# Berlin's binding and antibinding regions: a one-cloud model of H⁺F⁻

## 1. Conventions

- Hartree atomic units in formulas. For numbers in eV/Å, each $1/\text{length}^2$ is multiplied by $e^2/(4\pi\varepsilon_0)$.
- Nucleus A (charge $Z_A$) at $z=0$, nucleus B (charge $Z_B$) at $z=R>0$, with $Z_A>Z_B$.
- $E(R)$ includes the nuclear repulsion. $dE/dR>0$ means attraction.
- $\rho(\mathbf r)\ge 0$ is the electron number density, with $\int\rho\,d\mathbf r=N$.
- $\theta_A$ is the angle at A between the directions to B and to the electron; $\theta_B$ is the angle at B between the directions to A and to the electron:

$$\cos\theta_A=\frac{z}{r_A},\qquad \cos\theta_B=\frac{R-z}{r_B}.$$

## 2. General statement

Premises: fixed point nuclei, Coulomb forces, and a normalised, non-degenerate bound eigenstate that varies smoothly with $R$.

Let the nuclei sit at $z_A$ and $z_B$. The energy depends on $R=z_B-z_A$ alone, so

$$\frac{dE}{dR}=\frac{\partial E}{\partial z_B}=-\frac{\partial E}{\partial z_A}.$$

By the Hellmann–Feynman theorem, each derivative acts on the Hamiltonian alone. For B, the attraction term gives

$$\frac{\partial}{\partial z_B}\left(-\frac{Z_B}{r_B}\right)=\frac{Z_B\cos\theta_B}{r_B^2}.$$

The same step at A gives a second expression for the same slope:

$$\frac{dE}{dR}=-\frac{Z_AZ_B}{R^2}+Z_B\!\int\!\rho\,\frac{\cos\theta_B}{r_B^2}\,d\mathbf r
=-\frac{Z_AZ_B}{R^2}+Z_A\!\int\!\rho\,\frac{\cos\theta_A}{r_A^2}\,d\mathbf r .$$

Their mean is Berlin's formula:

$$\boxed{-\frac{dE}{dR}=\frac{Z_AZ_B}{R^2}-\frac12\int\rho f\,d\mathbf r,\qquad
f=\frac{Z_A\cos\theta_A}{r_A^2}+\frac{Z_B\cos\theta_B}{r_B^2}}$$

Density where $f>0$ pulls the nuclei together (binding region). Density where $f<0$ drives them apart (antibinding region).

## 3. Shape of the regions

**Between the nuclei.** For $0\le z\le R$, away from the nuclei, both terms of $f$ are non-negative and at least one is positive. This slab is binding.

**Behind the smaller charge, $z>R$.** Here $f<0$ requires

$$\frac{Z_B(z-R)}{r_B^3}>\frac{Z_A z}{r_A^3}.$$

Since $z>z-R>0$, it follows that $r_A>\kappa r_B$ with $\kappa=(Z_A/Z_B)^{1/3}>1$. With $r_A\le r_B+R$ this gives $r_B<R/(\kappa-1)$. The antibinding region behind B is therefore bounded: its surface closes. On the axis, at distance $s$ behind B, $f=0$ reads $Z_A/(R+s)^2=Z_B/s^2$, so

$$s_c=\frac{R}{\sqrt{Z_A/Z_B}-1}.$$

**Behind the larger charge, $z<0$.** On the axis

$$f=-\frac{Z_A}{z^2}+\frac{Z_B}{(R+|z|)^2}<0$$

at every distance. This antibinding region reaches to infinity. At fixed $z$ and growing distance $\varpi$ from the axis, $\varpi^3 f\to Z_Az+Z_B(R-z)$, so its surface approaches the plane

$$z_\infty=-\frac{Z_BR}{Z_A-Z_B}.$$

**Charges of HF.** With $Z_A=9$ (F) and $Z_B=1$ (H), $s_c=R/2$ and $z_\infty=-R/8$.

## 4. The model: one cloud, one coordinate

All $N=Z_A+Z_B=10$ electrons form a rigid, uniformly charged ball of radius $a$. Its centre lies on the axis at $z=u$, and $u$ is the single electronic variable. The assumed radius is $a=$ 1.0 Å. All numbers below belong to this model, not to the real molecule.

The ball's internal energy $E_0$ depends on neither $u$ nor $R$. Electrostatics gives

$$E(R,u)=E_0+\frac{Z_AZ_B}{R}-Z_A\,v(|u|)-Z_B\,v(|R-u|),$$

$$v(d)=\begin{cases}N(3a^2-d^2)/(2a^3), & d\le a\\ N/d, & d\ge a.\end{cases}$$

The cloud is not tied to a nucleus. At stationary $u$, the chain-rule term $(\partial E/\partial u)(du/dR)$ vanishes, and $dE/dR$ is the electrostatic force on the nuclei. The Hellmann–Feynman step thus holds in the model without being an eigenvalue statement.

### Both nuclei inside the cloud

$\partial E/\partial u=0$ reads $Z_Au=Z_B(R-u)$, so

$$u=\frac{Z_BR}{Z_A+Z_B}.$$

The second derivative $N(Z_A+Z_B)/a^3$ is positive, so this is a minimum in $u$. Inserting $u$ and differentiating,

$$\frac{dE}{dR}=-\frac{Z_AZ_B}{R^2}+\frac{N}{Z_A+Z_B}\,\frac{Z_AZ_BR}{a^3}.$$

With $N=Z_A+Z_B$ the slope vanishes at

$$R_e=a .$$

B lies inside the cloud as long as $R-u\le a$, that is $R\le R_c=a(Z_A+Z_B)/Z_A$. Since $R_e<R_c$, the solution is consistent.

The internuclear distance $R$ is varied here with both nuclei inside the cloud, and the two terms of $dE/dR$ are plotted by magnitude for $Z_A=$ 9, $Z_B=$ 1, $N=$ 10 and $a=$ 1.0 Å. The pull of the cloud grows linearly with $R$ while the nuclear repulsion falls, and the curves cross at $R_e=a$. At shorter distances the repulsion is the larger term, at longer ones the pull.

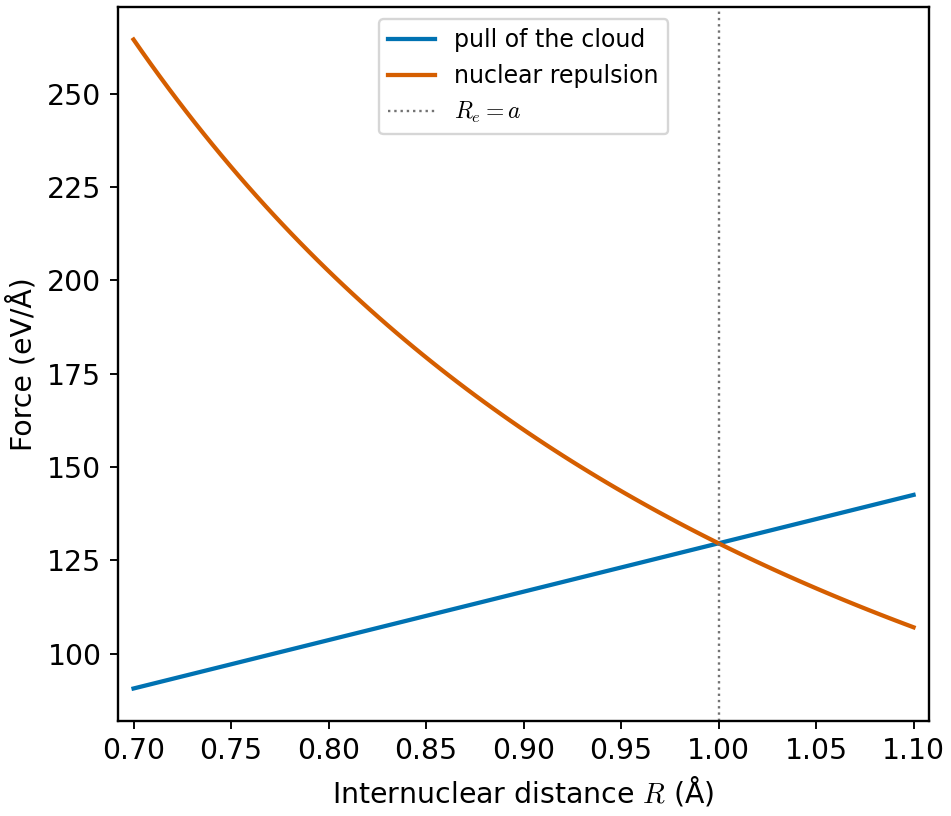

### H nucleus outside the cloud

Let $D=R-u\ge a$ be the distance from B to the cloud's centre. Stationarity balances two forces on the cloud:

$$\frac{Z_ANu}{a^3}=\frac{Z_BN}{D^2}.$$

Hence, in closed form with $D$ as parameter,

$$u=\frac{Z_Ba^3}{Z_AD^2},\qquad R=D+\frac{Z_Ba^3}{Z_AD^2},\qquad
\frac{dE}{dR}=Z_B\left(\frac{N}{D^2}-\frac{Z_A}{R^2}\right).$$

For $D\ge a$ and $Z_A>2Z_B$:

- $dR/dD=1-2Z_Ba^3/(Z_AD^3)>0$, so each $R\ge R_c$ has one $D$.
- $\partial^2E/\partial u^2=N(Z_A/a^3-2Z_B/D^3)>0$, so $u$ is a local minimum.

Because $R>D$ and $N>Z_A$, the slope is positive: the nuclei attract at every $R\ge R_c$. For $R\to\infty$,

$$R^2\frac{dE}{dR}\to Z_B(N-Z_A)=1,$$

which is Coulomb's law for the ions H⁺ and F⁻.

### Well depth

At $R_e=a$ the nuclear and cloud terms sum to $\tfrac32Z_AZ_B/a-\tfrac32N(Z_A+Z_B)/a$. At infinite separation they are $-\tfrac32NZ_A/a$. With $N=Z_A+Z_B$ the difference is

$$E(\infty)-E(R_e)=\frac{3Z_B^2}{2a},$$

or 21.6 eV, measured from separated ions.

## 5. Comparison with Berlin's formula

**Nucleus inside the ball.** Take spherical coordinates about A. The factor $r_A^2$ in the volume element cancels $1/r_A^2$. What remains is the distance $L$ from A to the ball's surface. With $y=\cos\theta_A$,

$$L(y)=uy+\sqrt{a^2-u^2(1-y^2)} .$$

The square root is even in $y$ and drops out:

$$\int\rho\,\frac{\cos\theta_A}{r_A^2}\,d\mathbf r=\frac{3N}{4\pi a^3}\,2\pi\int_{-1}^{1}yL\,dy=\frac{Nu}{a^3}.$$

For B inside, replace $u$ by $R-u$.

**Nucleus outside the ball.** The ball acts as a point charge at its centre, and the integral for B is $N/D^2$.

**Berlin's integral.**

- Both inside: $\frac12\int\rho f\,d\mathbf r=\dfrac{N}{2a^3}\left[Z_Au+Z_B(R-u)\right]=\dfrac{N}{Z_A+Z_B}\dfrac{Z_AZ_BR}{a^3}$.
- B outside: $\frac12\int\rho f\,d\mathbf r=\dfrac12\left[\dfrac{Z_ANu}{a^3}+\dfrac{Z_BN}{D^2}\right]=\dfrac{Z_BN}{D^2}$.

Both agree with the slopes of Section 4, which came from differentiating the energy.

The rows below use $R=$ 0.9 Å, $R=R_e$, $D=$ 2 Å and $D=$ 10 Å. Pull is $\frac12\int\rho f\,d\mathbf r$ and repulsion is $Z_AZ_B/R^2$, both in eV/Å. The last column is $R^2\,dE/dR$ in atomic units.

| $R$ (Å) | $u$ (Å) | pull | repulsion | $dE/dR$ (eV/Å) | $R^2\,dE/dR$ |
|---|---|---|---|---|---|
| 0.9 | 0.0900 | 117 | 160 | −43.4 | −2.44 |
| 1.0 | 0.100 | 130 | 130 | 0 | 0 |
| 2.0278 | 0.0278 | 36.0 | 31.5 | 4.48 | 1.280 |
| 10.0011 | 0.00111 | 1.44 | 1.30 | 0.144 | 1.002 |

## 6. What each region contributes

**At $R_e=a$, on the axis.** The cloud covers $-0.9a\le z\le1.1a$.

- $-0.9a\le z<0$: antibinding, behind F.
- $0<z<a$: binding.
- $a<z\le1.1a$: antibinding, behind H. This zone would close at $z=1.5a$, outside the cloud.

**At $D=$ 2 Å.** Split $\frac12\int\rho f\,d\mathbf r$ at the surface $f=0$:

- binding part: 507.3 eV/Å;
- antibinding part: −471.3 eV/Å;
- sum: 36.0 eV/Å, the pull in the table.

Each part is more than ten times the sum in magnitude.

**Ionic limit.** For $R\to\infty$ the cloud centres on F, and inside it $f\to Z_A\cos\theta_A/r_A^2$. The surface $f=0$ becomes the plane $z=0$ there. The two parts tend to

$$\pm\frac12Z_A\,\frac{3N}{4\pi a^3}\,2\pi\int_0^1 a\,y\,dy=\pm\frac{3Z_AN}{8a^2},$$

or ±486 eV/Å. The binding and antibinding parts stay finite while their sum falls as $1/R^2$.

## 7. Why the cloud must relax

Fix the cloud on F, $u=0$, with $R>a$. The energy is then $-Z_B(N-Z_A)/R$ plus a constant, and its slope is $+1/R^2$. Berlin's expression with the same density gives

$$-\frac{Z_AZ_B}{R^2}+\frac{Z_BN}{2R^2}=-\frac{4}{R^2},$$

a repulsion. The premise fails: at $u=0$, $\partial E/\partial u=-Z_BN/R^2\ne0$.

Relaxation repairs this. The displacement $u=Z_Ba^3/(Z_AD^2)$ vanishes as $R\to\infty$, yet its term $\frac12Z_ANu/a^3$ supplies half of Berlin's integral at every $D\ge a$. The ionic attraction acts on the F nucleus through the shift of its own cloud.

## 8. Exercises

1. **LiF charges.** Find $s_c$ and $z_\infty$ for $Z_A=9$, $Z_B=3$.
   *Answer:* $s_c=R/(\sqrt3-1)$, which is 1.37 $R$ behind Li; $z_\infty=-R/2$.

2. **One electron removed.** Keep $a$ and the nuclear charges, and set $N=9$. Find $R_e$ with both nuclei inside the cloud.
   *Answer:* $R_e=a\,[(Z_A+Z_B)/N]^{1/3}$, or 1.04 Å. This is below $R_c=$ 1.11 Å, so both nuclei are inside.